# Appendix: Collinearity of dopant diffusion enhancements in a common defect environment

Under premises P1–P6 below, three dopants that diffuse by way of self-interstitials and vacancies, and that are exposed to the same time-averaged supersaturations of these defects, have diffusivity enhancements tied by one linear relation. The relation contains the interstitial fractions of the dopants and neither of the supersaturations. It is derived here from the rate equations for dopant–defect pairs.

## 1. Notation and premises

The crystal contains free self-interstitials I and free vacancies V at concentrations $N_I$ and $N_V$. The index $j$ stands for either defect, and an asterisk marks a value in thermal equilibrium at the anneal temperature. An overbar denotes the average over an anneal of duration $t_a$. The normalised concentrations $S_j$ and the time-averaged supersaturations $s_j$ are

$$
S_j(t)=\frac{N_j(t)}{N_j^*},\qquad s_j=\bar S_j-1=\frac{1}{t_a}\int_0^{t_a}\left[S_j(t)-1\right]dt. \tag{1}
$$

With this convention $s_j=0$ in equilibrium, and an undersaturation has $-1<s_j<0$. The *reference anneal* is one at the same temperature with $S_I=S_V=1$. The premises are as follows.

**P1. Fixed temperature and Fermi level.** The temperature is constant. The position of the Fermi level in the gap is uniform, constant and the same as in the reference anneal, and charge states equilibrate instantly. There is then no drift in an electric field. The charge states of each defect or pair occur in fixed proportions, so that one concentration and one set of averaged coefficients describe each species.

**P2. Dilute dopants.** Dopant atoms do not cluster, do not interact with one another and do not alter $N_I$ or $N_V$.

**P3. Pair mechanism.** A substitutional dopant atom X is immobile. It moves as a complex XI (an interstitial pair or a kicked-out dopant atom) or as a pair XV; both are called pairs below. They form and decay with mass-action kinetics through

$$
\mathrm{X+I\rightleftharpoons XI},\qquad \mathrm{X+V\rightleftharpoons XV}, \tag{2}
$$

and through no other reaction. The free defects may be generated, transported and annihilated in any manner.

**P4. Buried markers.** Each dopant forms a layer whose concentration depends on depth $x$ and time $t$. Across the width of one layer, $S_I$ and $S_V$ are uniform. The profiles and their gradients fall off fast enough on both sides for all boundary terms in their first three moments to vanish. At $t=0$ the pairs are in thermal equilibrium with the substitutional atoms.

**P5. Rare, short-lived pairs.** The result is taken in the limit in which the paired fraction of the dopant and the ratio of pair lifetime to $t_a$ tend to zero, at fixed equilibrium diffusivity. Section 3 bounds the error made away from this limit.

**P6. Common environment.** The three markers experience the same $s_I$ and the same $s_V$. Their histories $S_j(t)$ may differ.

## 2. Broadening of a marker

Consider one dopant, with substitutional concentration $c(x,t)$ and pair concentrations $p_I(x,t)$ and $p_V(x,t)$. A pair of type $j$ has diffusivity $d_j$ and lifetime $\tau_j$. By mass action it forms at the rate $k_jN_jc$ per unit volume, where $k_j$ is a rate constant, and decays at the rate $p_j/\tau_j$. Equating these rates in equilibrium gives the ratio of pairs to substitutional atoms,

$$
K_j=\frac{p_j^*}{c^*}=k_jN_j^*\tau_j .
$$

The formation rate can therefore be written $K_jS_jc/\tau_j$. Under P1–P3 the coefficients $d_j$, $\tau_j$ and $K_j$ are constants, and the balance equations are

$$
\frac{\partial p_j}{\partial t}=d_j\frac{\partial^2p_j}{\partial x^2}+\frac{K_jS_jc-p_j}{\tau_j},\qquad
\frac{\partial c}{\partial t}=-\sum_j\frac{K_jS_jc-p_j}{\tau_j}. \tag{3}
$$

The reactions transfer dopant atoms between states without changing their number. They cancel in the equation for the total concentration $n=c+p_I+p_V$:

$$
\frac{\partial n}{\partial t}=d_I\frac{\partial^2p_I}{\partial x^2}+d_V\frac{\partial^2p_V}{\partial x^2}. \tag{4}
$$

Multiply Eq. (4) by $1$, by $x$ and by $(x-x_0)^2$ in turn, with $x_0$ a constant, and integrate over depth. Integration by parts, with the boundary terms removed by P4, gives

$$
\int\frac{\partial^2p_j}{\partial x^2}\,dx=0,\qquad
\int x\,\frac{\partial^2p_j}{\partial x^2}\,dx=0,\qquad
\int (x-x_0)^2\frac{\partial^2p_j}{\partial x^2}\,dx=2\int p_j\,dx .
$$

The first identity shows that the dose $Q=\int n\,dx$ is conserved. The second shows that the centre of the marker stays fixed, so $x_0$ can be placed there. The third gives the growth of the variance $\sigma^2=Q^{-1}\int(x-x_0)^2n\,dx$:

$$
\frac{d\sigma^2}{dt}=2\left(d_I\theta_I+d_V\theta_V\right),\qquad \theta_j(t)=\frac1Q\int p_j\,dx . \tag{5}
$$

Here $\theta_j$ is the fraction of the dose that is bound in pairs of type $j$. We define the diffusivity of the marker through its broadening, and integrate Eq. (5) over the anneal:

$$
D\equiv\frac{\sigma^2(t_a)-\sigma^2(0)}{2t_a}=d_I\bar\theta_I+d_V\bar\theta_V . \tag{6}
$$

No assumption about the shape of the profile, Gaussian or otherwise, has entered beyond P4.

## 3. The mean paired fractions

Integrate the first of Eqs. (3) over depth and divide by $Q$. The diffusion term vanishes, and $S_j$ comes out of the integral because it is uniform across the layer. Since $\int c\,dx=Q(1-\theta_I-\theta_V)$,

$$
\tau_j\frac{d\theta_j}{dt}=K_jS_j\,(1-\theta_I-\theta_V)-\theta_j . \tag{7}
$$

Averaging over the anneal and rearranging gives

$$
\bar\theta_j=K_j\bar S_j-K_j\,\overline{S_j(\theta_I+\theta_V)}-\frac{\tau_j}{t_a}\left[\theta_j(t_a)-\theta_j(0)\right]. \tag{8}
$$

The second term on the right accounts for the depletion of substitutional atoms by pairing. The third accounts for the lag of the pair population behind the defect concentration.

Both can be bounded. Let $S_m\ge1$ be an upper bound on $S_I$ and $S_V$ during the anneal. By P4 the initial fraction is $\theta_j(0)=K_j/(1+K_I+K_V)$, which is below $K_jS_m$. If $\theta_j$ reaches $K_jS_m$, the right side of Eq. (7) is not positive, so $\theta_j$ cannot rise further. Hence $0\le\theta_j\le K_jS_m$ throughout the anneal.

It follows that the second term of Eq. (8) has magnitude at most $K_j\bar S_jS_m(K_I+K_V)$, and the third at most $K_jS_m\tau_j/t_a$. Division by $K_j\bar S_j$ yields

$$
\left|\frac{\bar\theta_j}{K_j\bar S_j}-1\right|\le\eta,\qquad
\eta=\max_j\;S_m\left(K_I+K_V+\frac{\tau_j}{t_a\bar S_j}\right). \tag{9}
$$

Premise P5 is the limit $\eta\to0$ with the products $d_jK_j$ held fixed. In that limit

$$
\bar\theta_j=K_j\bar S_j=K_j(1+s_j). \tag{10}
$$

The bound contains no derivative of $S_j$, so Eq. (10) does not require the defect concentrations to vary slowly. Because Eq. (6) adds the two paired fractions with non-negative weights, the use of Eq. (10) leaves a relative error of at most $\eta$ in $D$. In a ratio of two diffusivities that each obey this bound, the relative error is at most $(1+\eta)/(1-\eta)-1=2\eta/(1-\eta)$.

## 4. The enhancement of one dopant

Substitution of Eq. (10) into Eq. (6) gives

$$
D=d_IK_I(1+s_I)+d_VK_V(1+s_V). \tag{11}
$$

In the reference anneal both supersaturations vanish. This defines the equilibrium diffusivity $D^*$ and the *interstitial fraction* $f$, the share of $D^*$ carried by XI pairs:

$$
D^*=d_IK_I+d_VK_V,\qquad f=\frac{d_IK_I}{D^*},\qquad 0\le f\le1 . \tag{12}
$$

The fraction $f$ is built from equilibrium coefficients. It is fixed by the dopant, the host, the temperature and the Fermi level, and by P1 it is the same in both anneals. Dividing Eq. (11) by $D^*$ and restoring the dopant label X, we obtain the enhancement

$$
e_X\equiv\frac{D_X}{D_X^*}=f_X(1+s_I)+(1-f_X)(1+s_V)=1+s_V+f_X\,(s_I-s_V). \tag{13}
$$

The enhancement is thus a weighted mean of $1+s_I$ and $1+s_V$. For $s_I>s_V$ it increases with $f_X$ and equals unity at

$$
f_0=\frac{-s_V}{s_I-s_V}. \tag{14}
$$

When $s_I>0>s_V$, the value $f_0$ lies between 0 and 1. The same environment then accelerates dopants with $f_X>f_0$ and retards those with $f_X<f_0$.

## 5. Elimination of the supersaturations

By P6, the intercept $1+s_V$ and the slope $s_I-s_V$ in Eq. (13) are the same for dopants A, B and C. The three points $(f_X,e_X)$ therefore lie on one straight line, which takes the value $1+s_V$ at $f=0$ and $1+s_I$ at $f=1$. Subtracting the equation for C from those for A and B removes the intercept:

$$
e_A-e_C=(f_A-f_C)(s_I-s_V),\qquad e_B-e_C=(f_B-f_C)(s_I-s_V). \tag{15}
$$

If $s_I\ne s_V$ and $f_B\ne f_C$, the second difference is not zero. Division then removes the slope and gives the collinearity relation,

$$
\boxed{\;\frac{e_A-e_C}{e_B-e_C}=\frac{f_A-f_C}{f_B-f_C}\equiv\lambda\;} \tag{16}
$$

It holds under P1–P6 and the two inequalities just stated. An equivalent form is

$$
e_A=\lambda\,e_B+(1-\lambda)\,e_C . \tag{17}
$$

If $f_A$ lies between $f_C$ and $f_B$, then $0\le\lambda\le1$, and $e_A$ lies between $e_C$ and $e_B$ in every environment that meets the premises.

The two excluded cases are covered by writing the relation without a denominator:

$$
\det\begin{pmatrix}1&f_A&e_A\\1&f_B&e_B\\1&f_C&e_C\end{pmatrix}=0 . \tag{18}
$$

The determinant vanishes because, by Eq. (13), its third column is a linear combination of the first two. For $s_I=s_V$ all three enhancements coincide, and for $f_B=f_C$ dopants B and C have equal enhancements. In either case Eq. (18) is satisfied while the left side of Eq. (16) is undefined.

The effect of a departure from Eq. (13) follows from the same algebra. Let each enhancement contain an additional term $\varepsilon_X$. The part given by Eq. (13) cancels from $e_A-\lambda e_B-(1-\lambda)e_C$, and division by $e_B-e_C$ leaves

$$
\frac{e_A-e_C}{e_B-e_C}-\lambda=\frac{\varepsilon_A-\lambda\varepsilon_B-(1-\lambda)\varepsilon_C}{e_B-e_C}. \tag{19}
$$

No expansion in $\varepsilon_X$ is involved. For example, if P6 is relaxed so that marker X sees the supersaturations $s_j+\delta_{jX}$, Eq. (13) gives $\varepsilon_X=f_X\delta_{IX}+(1-f_X)\delta_{VX}$.

## 6. The role of recombination

### Recombination of free defects

No equation of motion for $N_I$ or $N_V$ was used above. The reaction $\mathrm{I+V}\rightleftharpoons0$, whatever its rate, affects the dopants through the values it gives to $s_I$ and $s_V$. It changes the intercept and slope of the line, both of which have been eliminated from Eq. (16).

In particular, the relation needs no link between the two averages. If recombination is fast enough to impose $S_IS_V=1$ at every instant, the Cauchy–Schwarz inequality applied to $S_I^{1/2}$ and $S_I^{-1/2}$ gives

$$
(1+s_I)(1+s_V)=\bar S_I\;\overline{S_I^{-1}}\ge1, \tag{20}
$$

with equality when $S_I$ is constant in time. A varying $S_I$ therefore breaks the mass-action product for the averages. Equation (16) survives the averaging because Eq. (13) is linear in the defect concentrations.

### Recombination through the pairs

Premise P3 excludes the reactions $\mathrm{XI+V\rightleftharpoons X}$ and $\mathrm{XV+I\rightleftharpoons X}$, in which a pair annihilates the opposite defect. To find their effect, admit them, and let $\tau_I$ now denote the total equilibrium lifetime of XI. Let $\beta_I$ be the share of XI decays that proceed by vacancy capture in equilibrium. Detailed balance requires the reverse reaction to supply the same share of the formation rate.

Out of equilibrium, vacancy capture scales with $S_V$, while its reverse involves no free defect as a reactant and is unchanged. For rare pairs, Eq. (7) is replaced by

$$
\tau_I\frac{d\theta_I}{dt}=K_I\left[(1-\beta_I)S_I+\beta_I\right]-\theta_I\left[1-\beta_I+\beta_IS_V\right].
$$

Suppose in this subsection that the defect concentrations vary slowly on the time scale of pair relaxation, so that the left side can be set to zero. Then

$$
u_I\equiv\frac{\theta_I}{K_I}=\frac{(1-\beta_I)S_I+\beta_I}{1-\beta_I+\beta_IS_V}
=S_I+\frac{\beta_I\,(1-S_IS_V)}{1-\beta_I+\beta_IS_V}. \tag{21}
$$

The corresponding $u_V$ follows by exchanging I and V. The added reactions conserve dopant atoms, so Eq. (6) still holds, and $e_X=f_X\bar u_I+(1-f_X)\bar u_V$.

If $S_IS_V=1$ at every instant, Eq. (21) reduces to $u_j=S_j$, and Eq. (16) is recovered for any values of $\beta_j$. If the three dopants share the same $\beta_I$, the same $\beta_V$ and the same defect history, they share $\bar u_I$ and $\bar u_V$, and the elimination of Section 5 goes through with these in place of $1+s_I$ and $1+s_V$. Otherwise the departure from collinearity is given by Eq. (19) with

$$
\varepsilon_X=f_X\left(\bar u_I-\bar S_I\right)+(1-f_X)\left(\bar u_V-\bar S_V\right), \tag{22}
$$

where $u_j$ is evaluated for dopant X.

## 7. What the enhancements determine

Return to P1–P6. For a series of anneals at one temperature and Fermi level, the points $(e_B-e_C,\;e_A-e_C)$ lie on a line through the origin with slope $\lambda$. This consequence can be tested without knowing any interstitial fraction or supersaturation. One anneal with $e_B\ne e_C$ fixes $\lambda$, after which Eq. (17) predicts $e_A$ from $e_B$ and $e_C$ in every other anneal of the series.

The individual fractions are not fixed in this way. For constants $\mu\ne0$ and $\nu$, make the replacements

$$
f_X\to\mu f_X+\nu,\qquad s_I-s_V\to\frac{s_I-s_V}{\mu},\qquad s_V\to s_V-\frac{\nu}{\mu}(s_I-s_V).
$$

Substitution shows that Eq. (13) is unchanged for every dopant and every anneal. All such parameter sets that respect $0\le f_X\le1$ and $s_j>-1$ reproduce the same enhancements and the same $\lambda$.

These restrictions do supply an inequality. Suppose that $s_I>s_V$ and $e_B>e_C$, so that $f_B>f_C\ge0$. Equation (13) gives $f_C/f_B=(e_C-\bar S_V)/(e_B-\bar S_V)$ with a positive denominator, and therefore

$$
\frac{e_C}{e_B}-\frac{f_C}{f_B}=\frac{\bar S_V\,(e_B-e_C)}{e_B\,(e_B-\bar S_V)}\ge0,
\qquad\text{so that}\qquad f_C\le f_B\,\frac{e_C}{e_B}\le\frac{e_C}{e_B}. \tag{23}
$$

## 8. Numerical illustration: three markers under a growing oxide

Consider a model of arsenic (A), boron (B) and antimony (C) markers in silicon during dry oxidation at 1000 °C for $t_a=$ 3600 s. The markers are taken to satisfy P1–P6. The assumed interstitial fractions are $f_A=$ 0.4, $f_B=$ 0.95 and $f_C=$ 0.02, which give $\lambda=$ 0.409. These and the following parameters are assumptions, and the results are those of the model and not measured properties of silicon.

The oxidation is represented by an assumed interstitial excess that decays with time:

$$
S_I(t)=1+\frac{a}{w},\qquad w=\left(1+\frac{t}{t_0}\right)^{1/4},
$$

with assumed values $a=$ 6 and $t_0=$ 600 s. Put $w_a=w(t_a)$. Since $dt=4t_0w^3\,dw$, Eq. (1) gives

$$
s_I=\frac{4at_0}{3t_a}\left(w_a^3-1\right), \tag{24}
$$

which equals 4.40.

The vacancies are assumed to be in a quasi-steady balance. Sources restore them towards equilibrium with a time constant $\tau_s$, and free interstitials remove them with a recombination constant $k_R$:

$$
\frac{N_V^*-N_V}{\tau_s}=k_R\left(N_IN_V-N_I^*N_V^*\right).
$$

In terms of the recombination strength $\rho=k_RN_I^*\tau_s$ this reads $1-S_V=\rho\,(S_IS_V-1)$, whose solution is

$$
S_V=\frac{1+\rho}{1+\rho S_I}=1-\frac{b}{w+b},\qquad b=\frac{\rho a}{1+\rho}.
$$

For $\rho=0$ the vacancies remain in equilibrium, and for $\rho\to\infty$ they obey $S_IS_V=1$. The average follows from $w^3/(w+b)=w^2-bw+b^2-b^3/(w+b)$:

$$
s_V=-\frac{4bt_0}{t_a}\left[\frac{w_a^3-1}{3}-\frac{b\,(w_a^2-1)}{2}+b^2(w_a-1)-b^3\ln\frac{w_a+b}{1+b}\right]. \tag{25}
$$

Equations (13), (24) and (25) give the following values for four assumed recombination strengths, with $S_I(t)$ the same in each case.

| $\rho$ | $s_V$ | $e_A$ (As) | $e_B$ (B) | $e_C$ (Sb) | $\dfrac{e_A-1}{e_B-1}$ | $\dfrac{e_A-e_C}{e_B-e_C}$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 2.762 | 5.184 | 1.088 | 0.421 | 0.409 |
| 0.1 | −0.285 | 2.591 | 5.170 | 0.809 | 0.381 | 0.409 |
| 1 | −0.685 | 2.351 | 5.150 | 0.417 | 0.325 | 0.409 |
| $\infty$ | −0.813 | 2.274 | 5.144 | 0.291 | 0.307 | 0.409 |

To check P5, assume that every $K_j$ is at most 1.0 × 10⁻⁶ and every $\tau_j$ at most 0.0010 s. With $S_m=1+a$ and the smallest $\bar S_V$ in the table, Eq. (9) bounds the relative error of each enhancement by 4.9 × 10⁻⁵.

Boron and arsenic are accelerated in all four cases. Antimony is accelerated for $\rho=0$ and retarded in the other three; already at $\rho=$ 0.1 the threshold of Eq. (14) is $f_0=$ 0.0608, which exceeds $f_C$. In the last row the product in Eq. (20) is 1.011, and Eq. (23) gives $f_C\le$ 0.0567, consistent with the assumed value.

By Eq. (13), each row of the table defines one straight line of enhancement against interstitial fraction, running from $1+s_V$ at $f=0$ to $1+s_I$ at $f=1$. The figure shows the four lines at the common value $s_I=$ 4.40, with points for antimony, arsenic and boron at $f=$ 0.02, 0.4 and 0.95. As $\rho$ grows, the line pivots about its end at $f=1$, so that antimony drops below $e=1$ while boron hardly moves, and the three markers remain collinear.

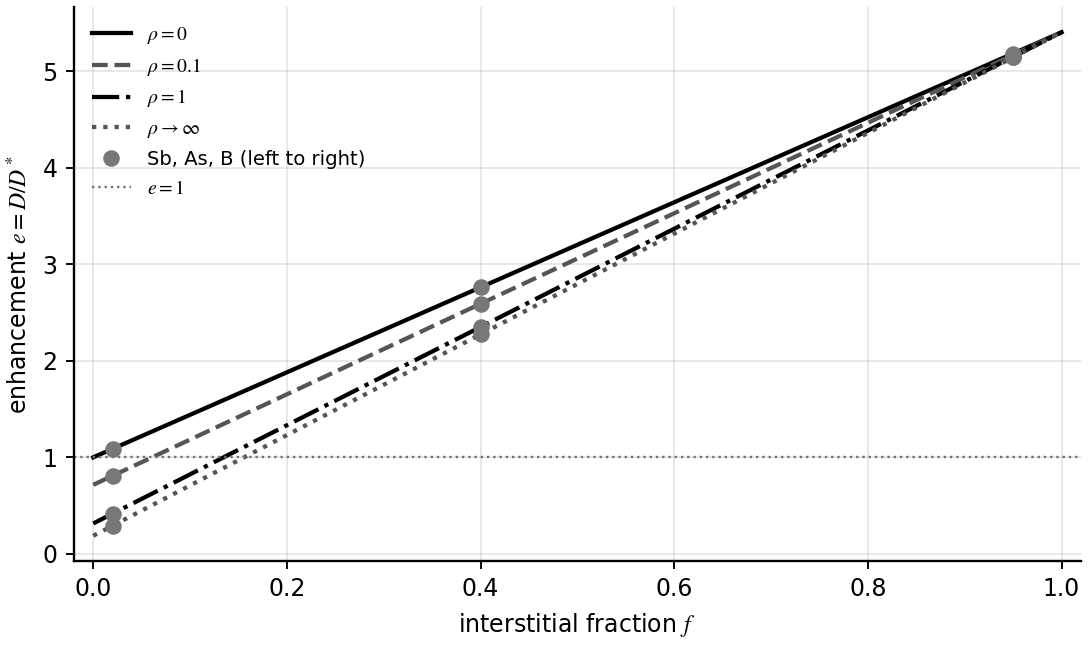

For comparison, relax P3 in the first row by giving arsenic an assumed $\beta_I=$ 0.1, with all other $\beta_j$ zero. Since $S_V=1$ there, Eqs. (21) and (22) give $\varepsilon_A=-f_A\beta_Is_I=$ −0.176, and Eq. (19) lowers the ratio in the last column to 0.366. In this example, where $S_IS_V\ne1$, recombination through the arsenic pairs thus moves arsenic off the line.

Recombination of free defects keeps all three on it. From the first row to the last, the antimony enhancement falls from 1.09 to 0.291 and the two-dopant ratio $(e_A-1)/(e_B-1)$ falls from 0.421 to 0.307, while the three-dopant ratio stays at $\lambda=$ 0.409.